\section*{Thermal buckling bounds for a wafer with a radial temperature difference}

\subsection*{Statement}

A flat circular wafer of radius $R$ and uniform thickness $h$ has the temperature
\begin{equation}
T(r)=T_0+\Delta\,\rho^2,\qquad \rho=\frac{r}{R},
\label{eq:T}
\end{equation}
so that $\Delta$ is the edge temperature minus the centre temperature. Let $\Delta_{\rm e}$ be the infimum of the differences $\Delta>0$ (hot edge) at which the flat state no longer has the lowest energy, and $\Delta_{\rm c}$ the infimum of the magnitudes $-\Delta>0$ (hot centre) at which this happens. Then
\begin{equation}
\Delta_{\rm e}<\frac{4h^2}{(1+\nu)\,\alpha R^2},
\qquad
\Delta_{\rm c}<\frac{4h^2}{(1-\nu)\,\alpha R^2}.
\label{eq:main}
\end{equation}
The first bound comes from a saddle, $w=c\,r^2\cos2\theta$, and the second from a dish, $w=c\,r^2$, where $w$ is the deflection. Young's modulus $E$ cancels from both.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The wafer is linearly elastic and isotropic in its plane, with $E>0$ and $0\le\nu<1$. Its expansion coefficient $\alpha>0$ is isotropic, and $E$, $\nu$ and $\alpha$ are constant over the temperature interval in the wafer.
\item The temperature is uniform through the thickness. The wafer is free of stress when flat at a uniform temperature.
\item The edge is free, and neither weight nor supports act.
\item Stress components with an index normal to the wafer vanish. At height $z$ above the mid-plane the total in-plane strain is
\begin{equation}
\varepsilon_{ab}=\tfrac12\left(u_{a,b}+u_{b,a}+w_{,a}w_{,b}\right)-z\,w_{,ab},
\label{eq:strain}
\end{equation}
with in-plane displacement $u_a$ of the mid-plane.
\end{enumerate}
Indices $a,b$ run over $x,y$, repeated indices are summed, and a comma denotes a derivative. Tensile stress is positive. Integrals over $dA$ cover the disc.

\subsection*{Proof}

\paragraph{Stress in the flat state.} With $w=0$ the stresses are
\begin{equation}
\sigma_r=\frac{\alpha E\Delta}{4}\left(1-\rho^2\right),\qquad
\sigma_\theta=\frac{\alpha E\Delta}{4}\left(1-3\rho^2\right).
\label{eq:stress}
\end{equation}
They satisfy radial equilibrium, $(r\sigma_r)'=\sigma_\theta$, and the free-edge condition $\sigma_r(R)=0$. It remains to show that their strains derive from a radial displacement, which requires $(r\varepsilon_\theta)'=\varepsilon_r$. Hooke's law reads $E\varepsilon_r=\sigma_r-\nu\sigma_\theta+E\alpha(T-T_{\rm ref})$, with the two stresses interchanged for $\varepsilon_\theta$ and with $T_{\rm ref}$ the uniform stress-free temperature. Using $\sigma_\theta-\sigma_r=r\sigma_r'$ from equilibrium,
\begin{equation}
(r\varepsilon_\theta)'-\varepsilon_r
=\frac{r}{E}\,\frac{d}{dr}\left(\sigma_r+\sigma_\theta+E\alpha T\right).
\end{equation}
By \eqref{eq:stress}, $\sigma_r+\sigma_\theta=\alpha E\Delta(\tfrac12-\rho^2)$. The bracket is therefore constant and the right-hand side vanishes. Linear elasticity with a positive strain energy has a unique stress solution, so \eqref{eq:stress} is the stress of the flat state.

\paragraph{Energy of a deflected state.} For an elastic in-plane strain $\eta_{ab}$ the energy per volume is
\begin{equation}
W(\eta)=\frac{E}{2(1-\nu^2)}\left[(1-\nu)\,\eta_{ab}\eta_{ab}+\nu\,(\eta_{aa})^2\right]\ge0 .
\label{eq:W}
\end{equation}
Let the in-plane displacement be that of the flat state plus $v_a$. The mid-plane strain then changes by
\begin{equation}
\eta_{ab}=\tfrac12\left(v_{a,b}+v_{b,a}+w_{,a}w_{,b}\right).
\end{equation}
Since $W$ is quadratic, integration over $z$ removes the terms linear in $z$. The $z^2$ terms carry the factor $h^3/12$. The energy relative to the flat state is
\begin{equation}
U-U_0=h\int\sigma_{ab}\eta_{ab}\,dA+h\int W(\eta)\,dA+B(w),
\end{equation}
where, with $D=Eh^3/[12(1-\nu^2)]$,
\begin{equation}
B(w)=\frac D2\int\left[(\nabla^2w)^2-2(1-\nu)\left(w_{,xx}w_{,yy}-w_{,xy}^2\right)\right]dA .
\label{eq:B}
\end{equation}
The bracket in \eqref{eq:B} is that of \eqref{eq:W} with $\eta_{ab}$ replaced by $w_{,ab}$, hence $B\ge0$. Integration by parts gives $\int\sigma_{ab}v_{a,b}\,dA=0$, because $\sigma_{ab,b}=0$ inside and the edge traction vanishes. Therefore
\begin{equation}
U-U_0=Q(w)+h\int W(\eta)\,dA,
\qquad
Q(w)=B(w)+\Delta\,M(w),
\label{eq:Q}
\end{equation}
\begin{equation}
\Delta\,M(w)=\frac h2\int\left[\sigma_r\,w_{,r}^2+\sigma_\theta\left(\frac{w_{,\theta}}{r}\right)^2\right]dA .
\label{eq:M}
\end{equation}
By \eqref{eq:stress}, $M$ does not depend on $\Delta$.

If $Q(w)\ge0$ for every $w$, then $U\ge U_0$, and the flat state has the lowest energy. If $Q(w)<0$ for some $w$, take the deflection $tw$ with $v_a=0$. Then $Q$ scales as $t^2$ and the last integral in \eqref{eq:Q} as $t^4$, so $U<U_0$ for sufficiently small $t\ne0$. The sign of $Q$ thus decides.

\paragraph{Why a trial shape gives an upper bound.} Take a shape with $M(w)<0$. For every $\Delta>B(w)/|M(w)|$ one has $Q(w)<0$, so the flat state is not the minimum and $\Delta_{\rm e}\le B(w)/|M(w)|$. For a hot centre, $Q=B-|\Delta|M$. A shape with $M(w)>0$ then gives $\Delta_{\rm c}\le B(w)/M(w)$ by the same argument.

\paragraph{Saddle, hot edge.} For $w=c\,r^2\cos2\theta=c(x^2-y^2)$ the second derivatives are $w_{,xx}=2c$, $w_{,yy}=-2c$ and $w_{,xy}=0$. Hence $\nabla^2w=0$ and
\begin{equation}
B=\frac D2\cdot 8(1-\nu)c^2\cdot\pi R^2=4\pi(1-\nu)Dc^2R^2 .
\label{eq:Bs}
\end{equation}
The slopes are $w_{,r}=2cr\cos2\theta$ and $w_{,\theta}/r=-2cr\sin2\theta$. The angular integrals of $\cos^22\theta$ and $\sin^22\theta$ both equal $\pi$, so
\begin{equation}
M=\frac h2\cdot\frac{\alpha E}{4}\cdot4\pi c^2\int_0^R(2-4\rho^2)\,r^3dr
=-\frac{\pi}{12}\,\alpha E h\,c^2R^4,
\label{eq:Ms}
\end{equation}
since the integral is $R^4(\tfrac12-\tfrac23)=-R^4/6$. The quotient is
\begin{equation}
\frac{B}{|M|}=\frac{48(1-\nu)D}{\alpha E h R^2}=\frac{4h^2}{(1+\nu)\alpha R^2}.
\end{equation}

\paragraph{Dish, hot centre.} For $w=c\,r^2$, $w_{,xx}=w_{,yy}=2c$ and $w_{,xy}=0$. Then
\begin{equation}
B=\frac D2\left[16-8(1-\nu)\right]c^2\,\pi R^2=4\pi(1+\nu)Dc^2R^2 .
\end{equation}
With $w_{,r}=2cr$ and $w_{,\theta}=0$,
\begin{equation}
M=\frac h2\cdot\frac{\alpha E}{4}\cdot8\pi c^2\int_0^R(1-\rho^2)\,r^3dr
=\frac{\pi}{12}\,\alpha E h\,c^2R^4,
\end{equation}
since the integral is $R^4(\tfrac14-\tfrac16)=R^4/12$. The quotient is
\begin{equation}
\frac BM=\frac{48(1+\nu)D}{\alpha E h R^2}=\frac{4h^2}{(1-\nu)\alpha R^2}.
\end{equation}

\paragraph{Why the inequalities are strict.} Add a small quartic part of relative size $\beta$ to each shape and keep first order in $\beta$.

For the saddle, $w=c\,[x^2-y^2+\beta(x^4-y^4)/R^2]$, which is $c\,r^2(1+\beta\rho^2)\cos2\theta$. Here $(\nabla^2w)^2$ is of order $\beta^2$, $w_{,xy}=0$, and $-w_{,xx}w_{,yy}=c^2(4+24\beta\rho^2)$ to first order. The disc average of $\rho^2$ is $\tfrac12$, so $B$ in \eqref{eq:Bs} is multiplied by $1+3\beta$. In \eqref{eq:M},
\begin{equation}
M=\frac{\pi\alpha Ehc^2}{8}\int_0^R\left[(1-\rho^2)(4+16\beta\rho^2)+(1-3\rho^2)(4+8\beta\rho^2)\right]r^3dr ,
\end{equation}
and the integral is $-R^4(\tfrac23+\beta)$. Thus $M$ in \eqref{eq:Ms} is multiplied by $1+\tfrac32\beta$, and $B/|M|$ by $1+\tfrac32\beta$.

For the dish, $w=c\,r^2(1+\beta\rho^2)$ gives $w_{,rr}=c(2+12\beta\rho^2)$ and $w_{,r}/r=c(2+4\beta\rho^2)$. The bracket of \eqref{eq:B} becomes $c^2[16+128\beta\rho^2-2(1-\nu)(4+32\beta\rho^2)]=8(1+\nu)c^2(1+8\beta\rho^2)$, so $B$ is multiplied by $1+4\beta$. The integral in $M$ becomes
\begin{equation}
\int_0^R(1-\rho^2)(1+4\beta\rho^2)\,r^3dr=\frac{R^4}{12}(1+2\beta),
\end{equation}
and $B/M$ is multiplied by $1+2\beta$.

A sufficiently small negative $\beta$ lowers both quotients below those of the quadratic shapes. This proves \eqref{eq:main}.

\paragraph{Stress at the saddle bound.} At the edge \eqref{eq:stress} gives $\sigma_\theta(R)=-\alpha E\Delta/2$. Inserting the saddle bound for $\Delta$,
\begin{equation}
\sigma_\theta(R)=-\frac{2Eh^2}{(1+\nu)R^2},
\label{eq:edge}
\end{equation}
from which $\alpha$ has cancelled.

\subsection*{Numerical illustration}

A silicon wafer of diameter 300 mm is thinned to 200 micrometres. Its edge is at 400 $^\circ$C and hotter than its centre. The wafer is modelled as a full disc with a (111) face.

\paragraph{In-plane constants.} Let $n$ and $m$ be orthogonal unit vectors in the (111) plane, with components along the cube axes. With the cubic compliances $s_{11},s_{12},s_{44}$ and $A=s_{11}-s_{12}-s_{44}/2$, Hooke's law gives
\begin{equation}
\frac1{E_n}=s_{12}+\frac{s_{44}}2+A\sum_i n_i^4,\qquad
-\frac{\nu_{nm}}{E_n}=s_{12}+A\sum_i n_i^2m_i^2 .
\end{equation}
Since $\sum n_i=0$ and $\sum n_i^2=1$, it follows that $\sum_{i<j}n_in_j=-\tfrac12$, then $\sum_{i<j}n_i^2n_j^2=\tfrac14$, and $\sum n_i^4=\tfrac12$ for every direction in the plane. Rotating $n$ in the plane changes it at the rate $m$, and $m$ at the rate $-n$. Differentiating $\sum n_i^4=\tfrac12$ once gives $\sum n_i^3m_i=0$, so normal stress causes no in-plane shear. Differentiating again gives $\sum n_i^2m_i^2=\tfrac13\sum n_i^4=\tfrac16$. The shear compliance $\varepsilon_{nm}/(2\sigma_{nm})=s_{44}/4+A/6$ equals $(1+\nu)/(2E)$, as isotropy requires. Hence
\begin{equation}
\frac1E=\frac{s_{11}+s_{12}}2+\frac{s_{44}}4,\qquad
\nu=-E\left(s_{12}+\frac A6\right).
\end{equation}
The compliances follow from the stiffnesses by
\begin{equation}
s_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad
s_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad
s_{44}=\frac1{C_{44}} .
\end{equation}
The compiled values $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018, temperature not stated) are assumed to hold at the edge temperature. They give $E=$ 169 GPa and $\nu=$ 0.262.

\paragraph{Bound.} The expansion coefficient of the model is assumed to be $\alpha=$ 4 ppm/K. With $R=$ 150 mm, the saddle bound in \eqref{eq:main} is
\begin{center}
$\Delta_{\rm e}<$ 1.41 K.
\end{center}
With the edge held at 400 $^\circ$C, the flat state of this model has ceased to be the energy minimum once the centre is at 398.59 $^\circ$C or colder. At the bound, \eqref{eq:edge} gives an edge hoop stress of −0.476 MPa, the negative sign denoting compression.

The thickness $h$ is varied in the plot of both bounds in \eqref{eq:main}, drawn as signed differences $\Delta$, with $R=$ 150 mm, $\nu=$ 0.262 and $\alpha=$ 4 ppm/K held fixed. Above the upper curve and below the lower one the flat state is not the energy minimum, whereas between them the bounds leave the question open. This open region narrows as $h^2$ when the wafer is thinned, and it extends further towards a hot centre than towards a hot edge.

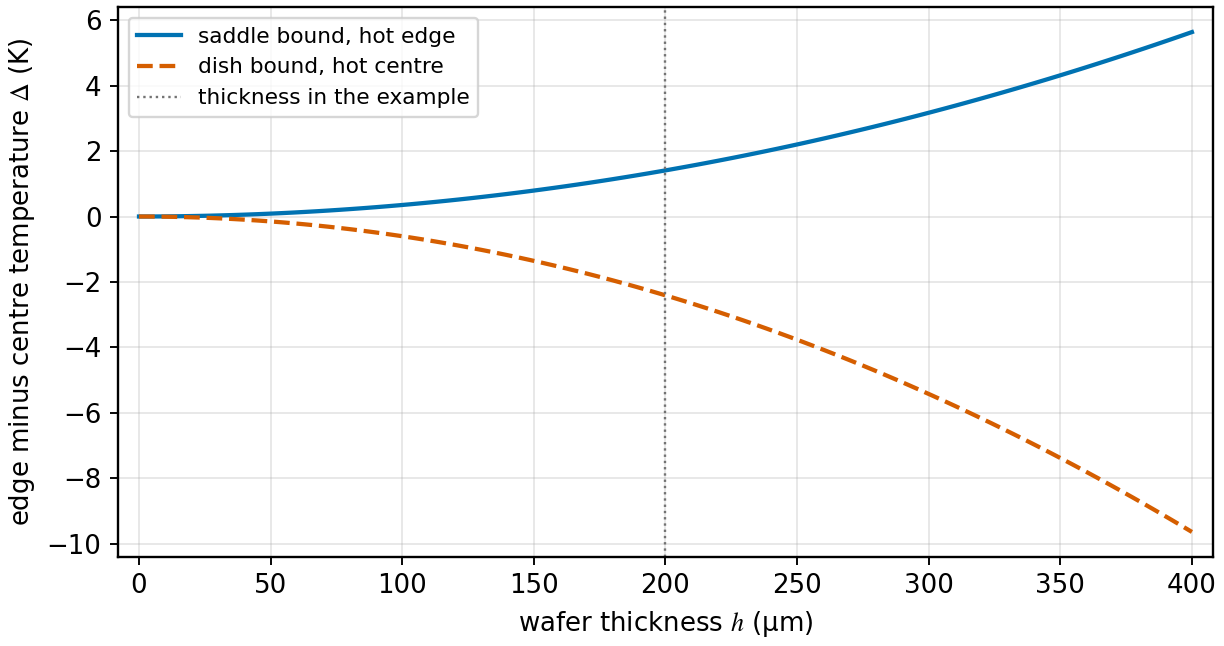

